# Cubic error of the linear two-bias overlay estimator

## Setting

A model overlay target has two pads, each holding two superposed gratings of pitch $P$. The overlay $u$ is the unintended displacement of the upper grating against the lower one, the same on both pads. By design one pad carries an extra displacement $+d$ and the other $-d$. These biases are counted along the same axis as $u$. The signal of a pad is its asymmetry $A$, the intensity of diffraction order $+1$ minus that of order $-1$.

Premises:

- The asymmetry is sinusoidal in the total displacement $x$: $A(x)=K\sin qx$ with $q=2\pi/P$, and the same $K\neq0$ on both pads.
- The readings $A_\pm=A(u\pm d)$ are free of noise.
- $0<d<P/4$ and $|u|<P/4$.

The linear estimator is

$$\hat u=d\,\frac{A_++A_-}{A_+-A_-}.\tag{1}$$

It returns $u$ if $A$ is proportional to $x$. Define its error as $E=\hat u-u$, so that $E<0$ at positive $u$ is a reading that is too low.

**Question.** Start from $P$ = 250 nm, $d$ = 25 nm and $u$ = 10 nm. In which direction, and by how much, does $E$ move when we change (a) the signal strength, (b) the overlay, (c) the pitch, (d) the bias, (e) the waveform, (f) the zero of the signal, (g) the estimator?

## The result to reason from

**Closed form.** Put $\theta=qd$. The addition theorems give

$$\frac{A_++A_-}{2}=K\sin qu\,\cos\theta,\qquad \frac{A_+-A_-}{2}=K\cos qu\,\sin\theta,$$

and therefore

$$\hat u=d\,\frac{\tan qu}{\tan qd}.\tag{2}$$

**Sign.** With $t(y)=\tan y/y$, equation (2) becomes $E=u\,[t(qu)/t(\theta)-1]$. The function $t$ is even, and it increases on $0<y<\pi/2$ because

$$t'(y)=\frac{2y-\sin2y}{2y^2\cos^2y}>0.$$

Hence $E$ has the sign of $u(u^2-d^2)$ over the whole stated range. It vanishes at $u=0$ and $u=\pm d$. The magnitude of the overlay is under-read for $0<|u|<d$ and over-read for $|u|>d$.

**Size.** Expand in $q$ at fixed $u$ and $d$, using

$$t(y)=1+\frac{y^2}{3}+\frac{2y^4}{15}+\dots,\qquad \frac1{t(y)}=1-\frac{y^2}{3}-\frac{y^4}{45}-\dots$$

The product gives $E=E_3(1+\rho)+O(q^6)$, where

$$E_3=\frac{q^2}{3}\,u\,(u^2-d^2),\qquad \rho=\frac{q^2(6u^2+d^2)}{15}.\tag{3}$$

The cubic $E_3$ is the tool for prediction. Since $\rho>0$, the next term enlarges the error without moving its zeros.

**Extremum between the zeros.** The cubic has its minimum on $0<u<d$ at $u=d/\sqrt3$, of depth

$$M_3=\frac{2q^2d^3}{9\sqrt3}.\tag{4}$$

For the closed form put $g=\theta\cot\theta<1$, so that $E=(g\tan qu-qu)/q$. This is convex for $u>0$, and its slope vanishes where $\cos^2qu=g$. The position and depth of the minimum are

$$u_*=\frac{\arccos\sqrt g}{q},\qquad M=\frac{\arccos\sqrt g-\sqrt{g(1-g)}}{q}.\tag{5}$$

**Baseline.** Here $\theta$ = 0.628 rad and $\hat u$ = 8.83 nm, so $E$ = -1.165 nm. The cubic gives $E_3$ = -1.105 nm. With $\rho$ = 0.0516, the corrected value $E_3(1+\rho)$ is -1.162 nm.

In the tables, the *predicted ratio* is $E_3$ divided by its baseline value, and the *calculated ratio* is $E$ divided by its baseline value. Parameters not named keep their baseline values.

## (a) Double the signal strength

**Reasoning.** Numerator and denominator of (1) are both proportional to $K$. Prediction: no change, for any nonzero factor of either sign.

**Calculation.** In units of the original $K$, the readings go from $A_+$ = 0.771 and $A_-$ = −0.368 to 1.54 and −0.736. Both pairs give $\hat u$ = 8.83 nm. The error comes from the curvature of $A(x)$, and a stronger signal leaves it intact.

## (b) Change the overlay

**Reasoning.** Two factors compete in (3): $u$ grows, while $d^2-u^2$ shrinks toward its zero at $u=d$.

- Reversing $u$ reverses $E$ at equal magnitude.
- Raising $u$ from the baseline first deepens the error, up to $d/\sqrt3$ = 14.4 nm, where $M_3$ = 1.27 nm.
- Doubling $u$ doubles the first factor but lowers the second from 525 to 225 nm². The error should become smaller in magnitude.
- Beyond $u=d$ both $u$ and $u^2-d^2$ are positive and growing. The error turns positive and keeps rising.

**Calculation.**

| $u$ (nm) | $E_3$ (nm) | $E$ (nm) | predicted ratio | calculated ratio |
|---|---|---|---|---|
| -10 | 1.105 | 1.165 | −1 | −1 |
| 15 | -1.263 | -1.376 | 1.14 | 1.18 |
| 20 | -0.947 | -1.083 | 0.857 | 0.930 |
| 25 | 0 | 0 | 0 | 0 |
| 35 | 4.422 | 6.594 | −4 | −5.66 |

All signs are as predicted. Equation (5) puts the minimum at $u_*$ = 15.0 nm with depth $M$ = 1.38 nm. In the last row $\rho$ has grown to 0.336, and including it moves the prediction to 5.91 nm, closer to the closed form.

The error dips to a single minimum, crosses zero at $u=d$ and then climbs steeply, as the plot against $u$ shows for $P$ = 250 nm and $d$ = 25 nm. The cubic $E_3$ has the same zeros as the closed form $E$ but falls short in magnitude, most visibly beyond $u=d$. The factor $1+\rho$ recovers most of the difference over the plotted range.

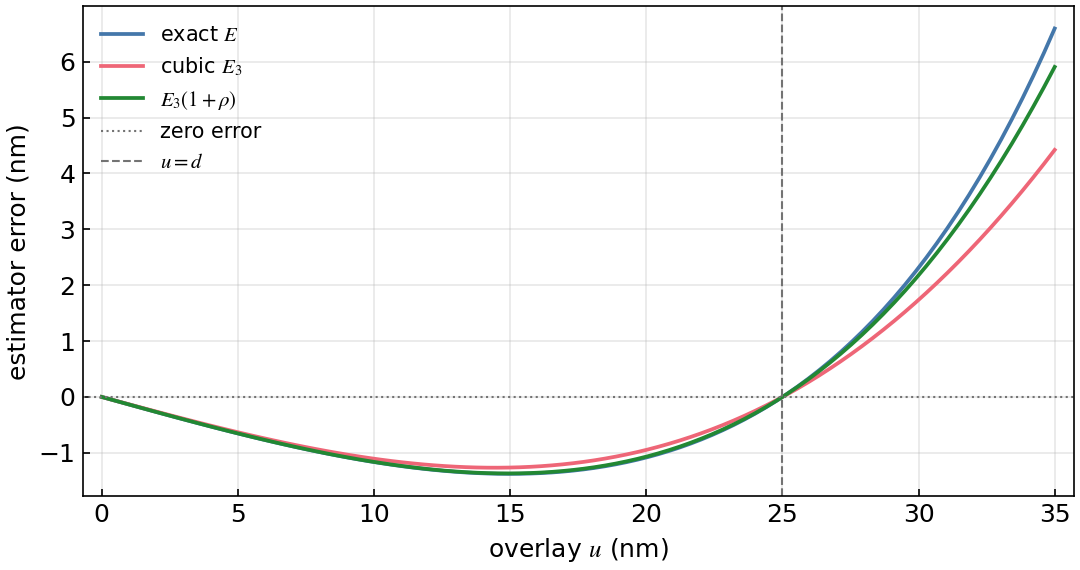

The cubic contains a term linear in $u$, so the *relative* error survives as $u\to0$. There $\hat u/u\to g$: small overlays are under-read by 13.5 %, against a predicted $\theta^2/3$ = 13.2 %.

## (c) Change the pitch

**Reasoning.** At a shorter pitch the same displacements span more of the sine and sample more of its curvature. By (3), $E_3\propto P^{-2}$: halving the pitch multiplies the error by 4, and doubling it divides the error by 4. The zeros stay in place. Since $\rho\propto P^{-2}$ as well, the true response should be somewhat stronger than the inverse square in both directions.

The direction also follows without expansion. For $u>0$, equation (2) gives

$$q\,\frac{\partial\ln\hat u}{\partial q}=\frac{2qu}{\sin2qu}-\frac{2qd}{\sin2qd}.$$

The function $y/\sin y$ increases on $0<y<\pi$, so the right side is negative for $u<d$. A shorter pitch lowers a reading that is already too low.

**Calculation.**

| $P$ (nm) | $E_3$ (nm) | $E$ (nm) | predicted ratio | calculated ratio |
|---|---|---|---|---|
| 500 | -0.276 | -0.280 | 0.250 | 0.240 |
| 200 | -1.727 | -1.877 | 1.56 | 1.61 |
| 125 | -4.422 | -5.534 | 4 | 4.75 |

The calculated ratio lies below the predicted one at the longer pitch and above it at both shorter pitches. As $P$ falls toward $4d$ = 100 nm, $\tan\theta$ diverges. Then $\hat u\to0$ and $E\to-u$: the estimator loses its response to the overlay.

## (d) Change the bias

**Reasoning at fixed overlay.** Write (2) as $\hat u=\tan(qu)/[q\,t(\theta)]$. Because $t$ increases, a smaller bias raises the reading at positive $u$. The negative baseline error should shrink, pass through zero at $d=u$, and turn positive. Halving $d$ should reduce the error by more than a factor of 4, because $d^2-u^2$ falls proportionally faster than $d^2$.

**Calculation.**

| $d$ (nm) | $E_3$ (nm) | $E$ (nm) | predicted ratio | calculated ratio |
|---|---|---|---|---|
| 35 | -2.369 | -2.566 | 2.14 | 2.20 |
| 12.5 | -0.118 | -0.122 | 0.107 | 0.105 |
| 10 | 0 | 0 | 0 | 0 |
| 5 | 0.158 | 0.162 | −0.143 | −0.139 |

A vanishing bias leaves a finite error: $E\to\tan(qu)/q-u$ = 0.216 nm, against a predicted $q^2u^3/3$ = 0.211 nm.

**Reasoning for a window of overlays.** Let $u$ lie anywhere in $|u|\le U$, with $U$ = 25 nm. For $d\le U$ the largest $|E|$ is either the interior depth $M$ or the edge value $E(U)$. At the baseline $d=U$, so the edge value is zero. Halving $d$ divides $M_3$ by 8 but raises the edge value to $q^2U^3/4$ = 2.47 nm. The worst error should therefore *increase*.

The depth $M$ rises with $d$ while $E(U)$ falls, and raising $d$ beyond $U$ deepens the error at every nonzero $u$ in the window. The best bias thus makes the two equal. In the cubic approximation,

$$\frac{2q^2d^3}{9\sqrt3}=\frac{q^2}{3}\,U\,(U^2-d^2)\quad\Rightarrow\quad d=\frac{\sqrt3}{2}\,U,\qquad \max|E_3|=\frac{q^2U^3}{12}.$$

This predicts a best bias of 21.7 nm and a worst error of 0.822 nm.

**Calculation.** Halving the bias lowers $M$ to 0.161 nm, but the worst error rises from 1.38 to 2.95 nm. Solving $M=E(U)$ with (2) and (5) gives a best bias of 22.0 nm and a worst error of 0.914 nm.

## (e) Add a second harmonic

Replace the sinusoidal premise by $A=K(\sin qx+b\sin2qx)$, with $|b|<1/2$ and $A_+\neq A_-$. Take the assumed model values $b=\pm$0.05, and also $b=-1/8$.

**Reasoning.** The zeros survive, because $A$ is still odd. At $u=0$ the readings cancel, and at $u=\pm d$ one reading vanishes, so (1) returns $u$ in all three cases.

For the size, expand $A=a_1x+a_3x^3+\dots$ Then

$$A_++A_-=2u\,[a_1+a_3(u^2+3d^2)+\dots],$$

$$A_+-A_-=2d\,[a_1+a_3(3u^2+d^2)+\dots],$$

and the leading error is $-2(a_3/a_1)\,u\,(u^2-d^2)$. Here $a_1=Kq(1+2b)$ and $a_3=-Kq^3(1+8b)/6$. The cubic of (3) is therefore multiplied by

$$f=\frac{1+8b}{1+2b}.$$

A positive $b$ enlarges the error and a small negative $b$ reduces it. At $b=-1/8$ the cubic term cancels.

**Calculation.** The addition theorems now give

$$\hat u=d\,\frac{\sin qu\,\cos\theta+b\sin2qu\,\cos2\theta}{\cos qu\,\sin\theta+b\cos2qu\,\sin2\theta}.$$

| $b$ | $fE_3$ (nm) | $E$ (nm) | predicted ratio $f$ | calculated ratio |
|---|---|---|---|---|
| 0.05 | -1.407 | -1.463 | 1.27 | 1.26 |
| -0.05 | -0.737 | -0.820 | 0.667 | 0.704 |
| −1/8 | 0 | -0.187 | 0 | 0.160 |

Since $\hat u$ is even in $q$, the remainder in the last row comes from order $q^4$ and higher. It is less than a fifth of the baseline error.

## (f) Add an offset to both readings

Return to the pure sine and add a constant $A_0$ to both readings, with an assumed model value $A_0/K$ = 0.01.

**Reasoning.** Near the origin the signal is $Kq\,[x+A_0/(Kq)]$. The offset mimics an extra overlay $A_0/(Kq)$ = 0.398 nm. The signal is no longer odd, so the argument for the three zeros is lost.

**Calculation.** The numerator of (1) gains $A_0$ from each reading, and the denominator is unchanged:

$$\Delta E=\frac{A_0}{Kq}\,\frac{\theta}{\sin\theta\,\cos qu}.$$

The second factor exceeds 1, so the shift is larger than predicted. At the baseline it is 0.439 nm, and the total error becomes −0.726 nm. At the former zeros the error is now 0.425 nm for $u=0$ and 0.526 nm for $u=\pm d$. Unlike the cubic error, this shift is halved when $K$ doubles at fixed $A_0$.

## (g) Invert the tangent

**Reasoning.** On the stated range, (2) increases monotonically with $u$ and can be inverted:

$$\tilde u=\frac1q\arctan\!\left(\frac{\hat u}{d}\tan qd\right).\tag{6}$$

For a pure sine, $\tilde u=u$. With the second harmonic of (e), $\hat u\to u$ as $q\to0$, so to leading order (6) subtracts $E_3$ from $\hat u$. It should leave

$$\tilde u-u\approx(f-1)E_3=\frac{6b}{1+2b}\,E_3,$$

which is −0.301 nm for $b$ = 0.05 and 0.368 nm for $b$ = -0.05.

**Calculation.** For the pure sine, (6) turns the reading 8.83 nm into 10 nm, the true overlay. For the two harmonic cases it leaves errors of −0.324 nm and 0.373 nm respectively. Both are smaller in magnitude than the errors of the linear estimator in (e). The inversion under-corrects for the positive $b$ and over-corrects for the negative one.